## Calibrating a model SPLEED polarimeter from four pairs of counts

I want to find, from counts alone, the analysing power, reflectivity and spin rotation of a detector for spin-polarised low-energy electron diffraction (SPLEED), together with the polarisation of a beam. The setting is a W(001) detector at normal incidence and 104 eV. The counts are made for this exercise, so what I infer belongs to a model crystal and is no property of tungsten.

### One reflection

I assume a nonmagnetic crystal with a twofold axis along its normal and two opposite elastic beams, "left" and "right", lying in a mirror plane. The incident and outgoing unit vectors $\mathbf k$ and $\mathbf k'$ enclose an assumed scattering angle $\theta$ of 130°, and $\mathbf n=\mathbf k\times\mathbf k'/\sin\theta$. The polarisation $\mathbf P$ refers to the electron's rest frame, with axes parallel to the laboratory's, and the spin density matrix is $\rho=(1+\mathbf P\cdot\boldsymbol\sigma)/2$.

Reflection in the scattering plane leaves both momenta unchanged and acts on the spin as $\boldsymbol\sigma\cdot\mathbf n$, up to a phase. The flux-normalised amplitude therefore commutes with this matrix:

$$M=f+g\,\boldsymbol\sigma\cdot\mathbf n ,$$

where $g$ is the spin-orbit part. With $z$ along $\mathbf n$, $M=\mathrm{diag}(a,b)$, where $a=f+g$ and $b=f-g$. The outgoing matrix $M\rho M^\dagger$ has diagonal elements $|a|^2(1+P_z)/2$ and $|b|^2(1-P_z)/2$, and lower-left element $ba^*(P_x+iP_y)/2$. I define

$$r=|f|^2+|g|^2,\quad S=\frac{2\,\mathrm{Re}(fg^*)}{r},\quad T=\frac{|f|^2-|g|^2}{r},\quad U=\frac{2\,\mathrm{Im}(fg^*)}{r},$$

so that $|a|^2=r(1+S)$, $|b|^2=r(1-S)$ and $ba^*=r(T+iU)$. The trace is the reflected fraction, which for a diffracted beam takes the place of $d\sigma/d\Omega$:

$$\mathrm{tr}\,M\rho M^\dagger=r\,(1+S\,\mathbf P\cdot\mathbf n).\tag{1}$$

Multiplying $P_x+iP_y$ by $i$ corresponds to forming $\mathbf n\times\mathbf P$. Dividing the outgoing matrix by its trace then gives

$$\mathbf P'=\frac{(\mathbf P\cdot\mathbf n+S)\,\mathbf n+T\,\mathbf n\times(\mathbf P\times\mathbf n)+U\,\mathbf n\times\mathbf P}{1+S\,\mathbf P\cdot\mathbf n}.\tag{2}$$

From $|ba^*|^2=|a|^2|b|^2$ follows

$$S^2+T^2+U^2=1,\qquad T+iU=\sqrt{1-S^2}\,e^{i\chi}.\tag{3}$$

Here $\chi$ is the angle by which the in-plane polarisation turns about $\mathbf n$. My unknowns are $r$, $S$, $\chi$ and the degree of polarisation $P$ of the source.

### The four runs

The twofold axis gives the left and right beams the same $f$ and $g$, with opposite normals. With $\mathbf n$ taken for the left beam, Eq. (1) makes the asymmetry of the mean counts

$$A=\frac{L-R}{L+R}=S\,\mathbf P\cdot\mathbf n .$$

I assume counters of unit efficiency without background. In the double-scattering runs the left beam of the first crystal travels through field-free space and meets a second, identical crystal at normal incidence. The second crystal's left beam has the normal $\mathbf n_2$.

**Run 1** starts unpolarised. By Eq. (2) the first reflection produces $\mathbf P'=S_1\mathbf n$, and by Eq. (1) the twice-reflected fraction is

$$r_1r_2\,(1+S_1S_2\cos\phi),$$

where $\phi$ is the angle between the two scattering normals. I set $\mathbf n_2=\mathbf n$, so the counters sit at $\phi=0$ and $\pi$. For identical crystals $A_1=S^2$.

**Run 2** sends the polarised beam onto a single crystal with $\mathbf P=P\mathbf n$, so $A_2=SP$. The mean dose, taken as known, is $N_0$ = 5.0 × 10⁸ electrons.

**Runs 3 and 4** use both crystals and the same $P$. I write $\mathbf e=\mathbf n\times\mathbf k$ and turn the second crystal about its normal until $\mathbf n_2=\mathbf n\times\mathbf k'=\mathbf e\cos\theta-\mathbf k\sin\theta$. In run 3, $\mathbf P=P\mathbf e$ gives $\mathbf P'=S\mathbf n+P(T\mathbf e-U\mathbf k)$. In run 4, $\mathbf P=P\mathbf k$ gives $\mathbf P'=S\mathbf n+P(T\mathbf k+U\mathbf e)$. Projecting on $\mathbf n_2$,

$$A_3=SP\,(T\cos\theta+U\sin\theta),\qquad A_4=SP\,(U\cos\theta-T\sin\theta).$$

I treat all counts as independent Poisson variables and propagate their variances to first order. With $N=L+R$, the derivatives are $\partial A/\partial L=2R/N^2$ and $\partial A/\partial R=-2L/N^2$. The variance of an asymmetry is therefore

$$\delta^2=\frac{4R^2L+4L^2R}{N^4}=\frac{1-A^2}{N}.\tag{4}$$

| Run $j$ | $L_j$ | $R_j$ | $A_j$ | $\delta_j$ |
|---|---|---|---|---|
| 1 | 107412 | 92761 | 0.0732 | 0.0022 |
| 2 | 609874 | 490391 | 0.1086 | 0.0009 |
| 3 | 194830 | 205410 | -0.0264 | 0.0016 |
| 4 | 179431 | 220411 | -0.1025 | 0.0016 |

First-order propagation presupposes $\delta_1\ll A_1$, $\delta_2\ll A_2$ and $\delta_3,\delta_4\ll(A_3^2+A_4^2)^{1/2}$. The largest of these ratios is $\delta_1/A_1$ = 0.030.

### Inverting for the crystal

Reversing $S$ and $P$ together leaves all four asymmetries unchanged, so these data cannot fix the common sign. I assume $S>0$. Then

$$S=\sqrt{A_1},\qquad \delta S=\frac{\delta_1}{2S},\qquad r=\frac{N_2}{2N_0},\qquad \frac{\delta r}{r}=\frac1{\sqrt{N_2}}.$$

I find $S$ = 0.271 ± 0.004 and $r$ = 0.001100, the latter with a relative error of 0.095 %.

Runs 3 and 4 combine into $A_3+iA_4=A_2\,(T+iU)\,e^{-i\theta}$, so

$$T=\frac{A_3\cos\theta-A_4\sin\theta}{A_2},\qquad U=\frac{A_3\sin\theta+A_4\cos\theta}{A_2}.$$

The calibration run has dropped out. Differentiating at fixed $\theta$ gives

$$\delta T^2=\frac{\delta_3^2\cos^2\theta+\delta_4^2\sin^2\theta+T^2\delta_2^2}{A_2^2},\qquad \delta U^2=\frac{\delta_3^2\sin^2\theta+\delta_4^2\cos^2\theta+U^2\delta_2^2}{A_2^2}.$$

The results are $T$ = 0.879 ± 0.016 and $U$ = 0.420 ± 0.015. Their errors share the contribution of $A_2$, which cancels in the angle:

$$\chi=\theta+\arg(A_3+iA_4),\qquad \delta\chi^2=\frac{A_4^2\delta_3^2+A_3^2\delta_4^2}{(A_3^2+A_4^2)^2}.$$

This gives $\chi$ = 25.5° ± 0.9°.

Four asymmetries and one reflected fraction determine four unknowns, which leaves one check. With $Q=T^2+U^2=(A_3^2+A_4^2)/A_2^2$, Eq. (3) demands $A_1+Q=1$. The variance of this sum is $\delta_1^2+\delta Q^2$, where

$$\delta Q^2=\frac{4(A_3^2\delta_3^2+A_4^2\delta_4^2)}{A_2^4}+\frac{4Q^2\delta_2^2}{A_2^2}.$$

I obtain $A_1+Q$ = 1.023 ± 0.033, which agrees with 1 within one standard deviation. Using $S^2=1-Q$ as the calibration would give an error 15 times that of run 1, so I keep $S$ from run 1.

### The beam polarisation and its error

The polarisation is $P=A_2/\sqrt{A_1}$ = 0.401. Runs 1 and 2 are independent, so

$$\delta P^2=\frac{\delta_2^2}{S^2}+\frac{P^2\delta_1^2}{4S^4}.\tag{5}$$

The first term is the counting error of the measurement. The fraction of the incident current that reaches the two counters together is $I/I_0=2r$, and I define the figure of merit

$$\varepsilon=S^2\,\frac{I}{I_0}=2rS^2 .$$

Inserting $N_2=2rN_0$ in Eq. (4) gives

$$\delta P_{\rm count}=\sqrt{\frac{1-S^2P^2}{N_0\,\varepsilon}}\;\approx\;\frac1{\sqrt{N_0\,\varepsilon}}\qquad(|SP|\ll1).$$

The data yield $\varepsilon$ = 1.61 × 10⁻⁴, with a relative error $(\delta_1^2/A_1^2+1/N_2)^{1/2}$ of 3.0 %. The counting error is 0.00350, and its small-asymmetry form gives 0.00352.

The second term of Eq. (5) comes from the calibration. A dose $N_c$ on the first crystal yields $N_1=2r^2N_c$ counts, so run 1 corresponds to $N_c$ = 8.3 × 10¹⁰ electrons. In terms of this dose,

$$\delta P_{\rm cal}=\frac{P\sqrt{1-S^4}}{2S^2\sqrt{N_1}}=\frac{P\sqrt{1-S^4}}{\varepsilon\sqrt{2N_c}} .$$

Two reflections thus bring in $1/\varepsilon$ where one brings in $1/\sqrt\varepsilon$. The calibration error is 0.00611, the larger of the two, and adding them in quadrature gives

$P$ = 0.401 ± 0.007.

### Dividing the electrons between the runs

Equation (5) now reads

$$\delta P^2=\frac{\alpha}{N_0}+\frac{\beta}{N_c},\qquad \alpha=\frac{1-S^2P^2}{\varepsilon},\qquad \beta=\frac{P^2(1-S^4)}{2\varepsilon^2}.$$

At fixed $N_0+N_c$ the minimum requires $\alpha/N_0^2=\beta/N_c^2$, so

$$\frac{N_c}{N_0}=\sqrt{\frac\beta\alpha},\qquad \delta P_{\min}=\frac{\sqrt\alpha+\sqrt\beta}{\sqrt{N_0+N_c}}.$$

The best ratio for the inferred parameters is 22, whereas my runs have 165. Although the calibration contributes the larger error, I would therefore move electrons from run 1 to run 2. At the same total dose this lowers $\delta P$ from 0.0070 to 0.0064.

The plot below shows $\delta P$ and its two contributions against $N_c/N_0$, for the inferred $r$, $S$ and $P$ and a fixed total dose of 8.3 × 10¹⁰ electrons. Beyond the shallow minimum at 22, run 1 already takes nearly all the electrons, so the calibration error hardly falls any further while the counting error keeps growing. My runs, at 165, lie on this rising side.

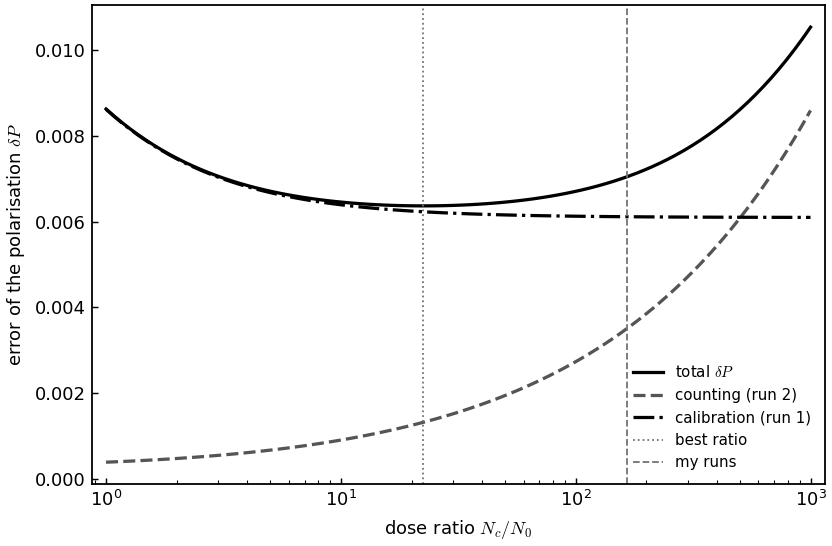

